Particle–hole conjugation within one Landau level

Statement

Electrons move on a sphere threaded by N_φ flux quanta h/e, in a radial field B with magnetic length ℓ = √(ħ/eB). Angular momenta are in units of ħ. For one spin direction, Landau level n (n = 0 is the lowest, n = 1 the second) is a single multiplet of angular momentum j = N_φ/2 + n, with M = 2j + 1 orbitals. The plane is the limit M → ∞ at fixed ℓ, in which N/M tends to the filling ν of the level. There are two premises.

(a) N active electrons of one spin direction are confined to level n. Every other level is full or empty and stays so.

(b) Their Hamiltonian H is the sum over pairs of a Hermitian, exchange-symmetric, rotationally invariant interaction v, projected on the level and independent of N.

The cyclotron energy, the Zeeman energy and the potential of the full levels add a constant per active electron and are left out of H. Let E_full be the eigenvalue of H at N = M.

Theorem. An antiunitary map takes the N-electron states onto the (M − N)-electron states. It preserves the total angular momentum J, reverses J_z, and takes each eigenstate λ of H into an eigenstate with

E_λ(M − N) = E_λ(N) + (1 − 2N/M) E_full.   (1)

Three corollaries follow.

Energy. Let u(ν) be the ground-state energy per active electron in the plane, neutralising background included, and suppose that this limit exists. Then

(1 − ν) u(1 − ν) = ν u(ν) + (1 − 2ν) u(1).   (2)

Gaps. The excitation energies at ν and 1 − ν are equal at the same B and the same v.

Flux. The conjugate of the Laughlin state of filling 1/m (m odd, m ≥ 3) has N′ active electrons at

N_φ = mN′/(m − 1) − 2n.   (3)

The shift S is defined by N_φ = (number of active electrons)/(filling) − S. For the conjugate state it is 0 in the lowest level and 2 in the second.

With the lowest level full for both spins, the total filling is 2 + ν, and the theorem pairs 7/3 with 8/3.

First derivation: conjugating the field operators

Let f_a† create an electron in orbital a, and put W_abcd = ⟨ab|v|cd⟩ − ⟨ab|v|dc⟩. This array is antisymmetric in a, b and in c, d, and its complex conjugate is W_cdab. The Hamiltonian is

H = ¼ Σ W_abcd f_a† f_b† f_d f_c.   (4)

Define C by sending each basis state f_a† f_b† … |empty⟩ to f_a f_b … |full⟩ and extending antilinearly. It takes an orthonormal basis to an orthonormal basis, so it is antiunitary, and it obeys C f_a† C⁻¹ = f_a and C f_a C⁻¹ = f_a†. It turns N electrons into M − N.

For a one-body operator T = Σ t_ab f_a† f_b with Hermitian matrix t, one anticommutation gives

C T C⁻¹ = tr t − T.   (5)

The components of angular momentum have traceless matrices, so each changes sign. Hence J is preserved and J_z is reversed.

In (4), C conjugates the coefficients and exchanges creation with annihilation. After the index pairs are renamed,

C H C⁻¹ = ¼ Σ W_abcd f_c f_d f_b† f_a†.

The anticommutation relations restore normal order:

f_c f_d f_b† f_a† = f_a† f_b† f_d f_c + δ_ac δ_bd − δ_ad δ_bc − δ_bd f_a† f_c − δ_ac f_b† f_d + δ_bc f_a† f_d + δ_ad f_b† f_c.

The quartic term returns H. The constants give ½ Σ W_abab, which is ⟨full|H|full⟩ = E_full. By the antisymmetry of W the four quadratic terms contribute equally. With the matrix Γ_ac = Σ_b W_abcb,

C H C⁻¹ = H − Σ Γ_ac f_a† f_c + E_full.   (6)

Γ is the partial trace of a rotationally invariant two-body operator, so it commutes with all rotations. The level is an irreducible multiplet, and Schur's lemma makes Γ a multiple of the unit matrix. Its trace is 2E_full, so the multiple is 2E_full/M. With the number operator N̂,

C H C⁻¹ = H + (1 − 2N̂/M) E_full.   (7)

Let ψ have N electrons and energy E. Apply (7) to Cψ, on which N̂ equals M − N. The left side gives E Cψ and the right side gives H Cψ − (1 − 2N/M) E_full Cψ. Thus Cψ is an eigenstate with the energy (1).

Second derivation: cutting the filled determinant

Let Φ be the normalised Slater determinant of M labelled electrons that fill the level. Divide the labels into a group X of N electrons and a group Y of M − N. Laplace's expansion of the determinant reads

Φ = Ω^(−1/2) Σ_I σ_I |I⟩_X |I′⟩_Y,   Ω = M!/[N!(M − N)!].

Here I runs over the sets of N orbitals, I′ is the complementary set, |I⟩ is a normalised determinant and σ_I = ±1. For an antisymmetric wave function ψ of group X, define a wave function of group Y by integrating over the positions in X:

(Kψ)(Y) = √Ω ∫ ψ*(X) Φ(X, Y) dX.   (8)

K is antilinear and sends |I⟩ to σ_I |I′⟩. It is therefore an antiunitary map onto the (M − N)-electron states.

Next expand the interaction in multipoles. Under rotations the one-electron operators of the level split into ranks k = 0, 1, …, 2j, each occurring once. Choose a Hermitian basis T_kμ, orthonormal under the trace, with 2k + 1 values of μ for each k. Rank 0 is proportional to the unit matrix, so the other ranks are traceless. Two multipoles couple to a scalar when their ranks are equal, and then in one way. Hence

v(1, 2) = g_0 + Σ g_k T_kμ(1) T_kμ(2),   (9)

with real g_k and the sum running over k ≥ 1 and μ. With both factors acting on the same electron, Σ g_k T_kμ² is a scalar within one multiplet, and so is a number γ.

For a group G of N_G electrons, let ρ_kμ(G) be the sum of T_kμ over its members. Completing the square in the sum over pairs gives

H(G) = η(N_G) + ½ Σ g_k ρ_kμ(G)²,   η(N) = ½ g_0 N(N − 1) − ½ γN.   (10)

A one-electron operator t, summed over all M electrons, replaces each orbital of Φ in turn by a combination of orbitals. Every off-diagonal term repeats an orbital and vanishes, which leaves (tr t)Φ. For the traceless multipoles this means

ρ_kμ(X) Φ = −ρ_kμ(Y) Φ.   (11)

Operators of different groups commute, so applying (11) twice gives ρ_kμ(X)² Φ = ρ_kμ(Y)² Φ. The squares in (10) cancel between the groups:

[H(Y) − H(X)] Φ = [η(M − N) − η(N)] Φ = ½ (M − 2N) [g_0(M − 1) − γ] Φ.

For the group of all M electrons the squares annihilate Φ, so E_full = η(M) = ½ M [g_0(M − 1) − γ]. Therefore

H(Y) Φ = [H(X) + (1 − 2N/M) E_full] Φ.

Multiply by the complex conjugate of an eigenfunction ψ and integrate over X. Since H(X) is Hermitian it becomes the eigenvalue of ψ, and Kψ is an eigenfunction with the energy (1). The components of angular momentum are multipoles of rank 1. For them (11) and its square show that Kψ has the opposite J_z and the same J.

Proof of the corollaries

Energy. Let v̄ be the average of the unprojected interaction over the sphere. A uniform background that neutralises the N electrons contributes −v̄N² through its attraction and ½v̄N² through its self-energy. Since

(M − N)² − N² = (1 − 2N/M) M²,

the net term −½v̄N² itself obeys (1), and so do the energies that include it. The last term of (1) does not depend on λ, so ground state maps to ground state. Dividing by M and letting M → ∞ gives (2).

Gaps. The same term cancels from any difference of two levels at fixed N and M. Both spectra belong to one H, that is, to the same B and v. The density at a point is a one-body operator whose trace is the uniform density of the full level. By (5), a local excess of charge maps to an equal deficit. Quasiparticles and quasiholes thus exchange roles, and a separated pair costs the same energy at ν and 1 − ν.

Flux. In the spinor coordinates (α_i, β_i) of the electrons, the Laughlin state is the product of (α_i β_k − α_k β_i)^m over all pairs. It has J = 0 and degree m(N − 1) in each spinor, so 2j = m(N − 1). In level n it is defined by the same expansion coefficients in the orbitals |j, j_z⟩. Its conjugate has

N′ = 2j + 1 − N = (m − 1)(N − 1)

electrons, so 2j = mN′/(m − 1). Inserting N_φ = 2j − 2n gives (3). For m = 3 and n = 1, the Laughlin state at 7/3 sits at N_φ = 3N − 5 and its conjugate at 8/3 sits at N_φ = 3N′/2 − 2.

Fillings 7/3 and 8/3

Take a model semiconductor layer of zero thickness with v = e²/(4πε₀κr) and an assumed relative permittivity κ = 13. The energy unit is E_C = e²/(4πε₀κℓ). At B = 5 T, ℓ = 11.5 nm and E_C = 9.65 meV. The two fillings then correspond to electron densities of 2.82 × 10¹¹ cm⁻² and 3.22 × 10¹¹ cm⁻².

Equation (2) needs u(1). In the plane, in the symmetric gauge, one orbital of level n is nonzero at the origin. The projector on the level, taken between the origin and a point at distance r = xℓ, therefore has the modulus

|P| = (2πℓ²)⁻¹ |L_n(x²/2)| exp(−x²/4),

where L_n is the Laguerre polynomial. For the full level the direct energy cancels the background term. The exchange energy per electron remains:

u(1) = −πℓ² ∫ v |P|² d²r = −½ E_C ∫₀^∞ [L_n(x²/2)]² exp(−x²/2) dx.

For n = 0 this is −√(π/8) E_C. For n = 1 the squared polynomial is 1 − x² + x⁴/4, and the Gaussian moments supply a factor 1 − 1 + 3/4. Thus u(1) = −¾ √(π/8) E_C = −0.470 E_C in the second level.

At ν = 1/3, equation (2) becomes

u(2/3) = ½ [u(1/3) + u(1)].

An assumed model value u(1/3) = −0.32 E_C at 7/3 gives u(2/3) = −0.395 E_C at 8/3, or −3.81 meV. In the lowest level, an assumed u(1/3) = −0.41 E_C gives −0.518 E_C.

If the total density is held fixed in place of B, the field at 8/3 is 7/8 of that at 7/3. The planar Coulomb energies scale as E_C ∝ √B, so each gap at 8/3 is then √(7/8) = 0.935 times its partner at 7/3.

A finite system displays (1) level by level. For n = 1 and N_φ = 4 there are M = 7 orbitals with j = 3. The Laughlin state has 3 electrons and its conjugate has 4. As an assumed model interaction, give a pair of angular momentum 6 − s the planar Coulomb pseudopotential

V_s = E_C ∫₀^∞ [L_1(q²/2)]² L_s(q²) exp(−q²) dq.

In units of E_C, V_1 = 0.4154, V_3 = 0.3150 and V_5 = 0.2322. The full level contains each antisymmetric pair state once, so E_full = 11V_1 + 7V_3 + 3V_5 = 7.4713 E_C.

Label the orbitals by j_z. The mean energy of a determinant is the sum over its occupied pairs a < b of

D_ab = 2 Σ_s V_s ⟨3 a, 3 b | 6 − s, a + b⟩²,

where the bracket is a Clebsch–Gordan coefficient and s = 1, 3, 5. For either electron number there are 5, 4, 4, 3, 2, 1, 1 determinants with J_z = 0, 1, …, 6, so J = 0, 2, 3, 4, 6 occur once each. The energy of multiplet J is then the trace of H at J_z = J minus the trace at J_z = J + 1. Evaluated separately for 3 and 4 electrons, in units of E_C and without background, the energies are:

J     E(3)      E(4)      E(4) − E(3)
0     0.9451    2.0124    1.0673
2     0.9437    2.0110    1.0673
3     1.0062    2.0735    1.0673
4     1.0353    2.1027    1.0673
6     1.1793    2.2467    1.0673

Every difference equals E_full/7, as (1) requires. The J = 0 row holds the Laughlin state and its conjugate. In this model the J = 2 multiplet lies below them, by 0.0014 E_C for both electron numbers. Conjugation preserves the order of the levels, whichever of them is lowest.

The spectra of 3 and 4 electrons form the same pattern against J, displaced by E_full/7 = 1.0673 E_C, as the figure shows for n = 1 and N_φ = 4 without background. The lower line marks the energy of the Laughlin state, and the upper line, raised by the amount that (1) requires, passes through its conjugate at J = 0. The J = 2 multiplets lie below these lines by too little to be seen on this scale.

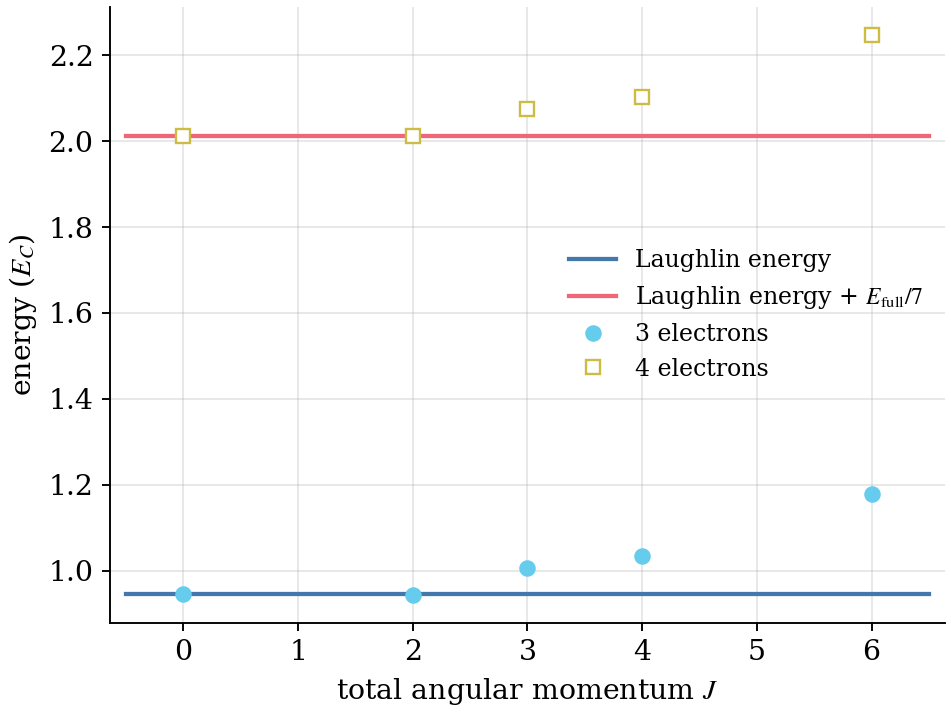

What each route assumes

Both routes use one finite, spin-polarised set of orbitals and the same two-body interaction at N and M − N. Neither uses the sign or range of v, the existence of a gap, or the form of the eigenstates.

The first route reaches (6) from the anticommutation relations and the Hermiticity of v. Rotational invariance enters the energy relation at one step, where it makes Γ a multiple of the unit matrix. Equation (1) therefore holds for any finite set of orbitals and any two-body interaction whose Γ has that property.

The second route uses the antisymmetry of the filled determinant and the form (9): a constant plus products of traceless Hermitian operators whose weighted squares add to a number. Rotational invariance supplies that form. The two-body premise enters through the even power in (10), since p applications of (11) give the sign (−1)^p. This route also supplies the conjugate wave function as the integral (8).

Beyond the theorem, (2) uses a uniform background and the existence of the planar limit, and (3) uses the relation j = N_φ/2 + n on the sphere.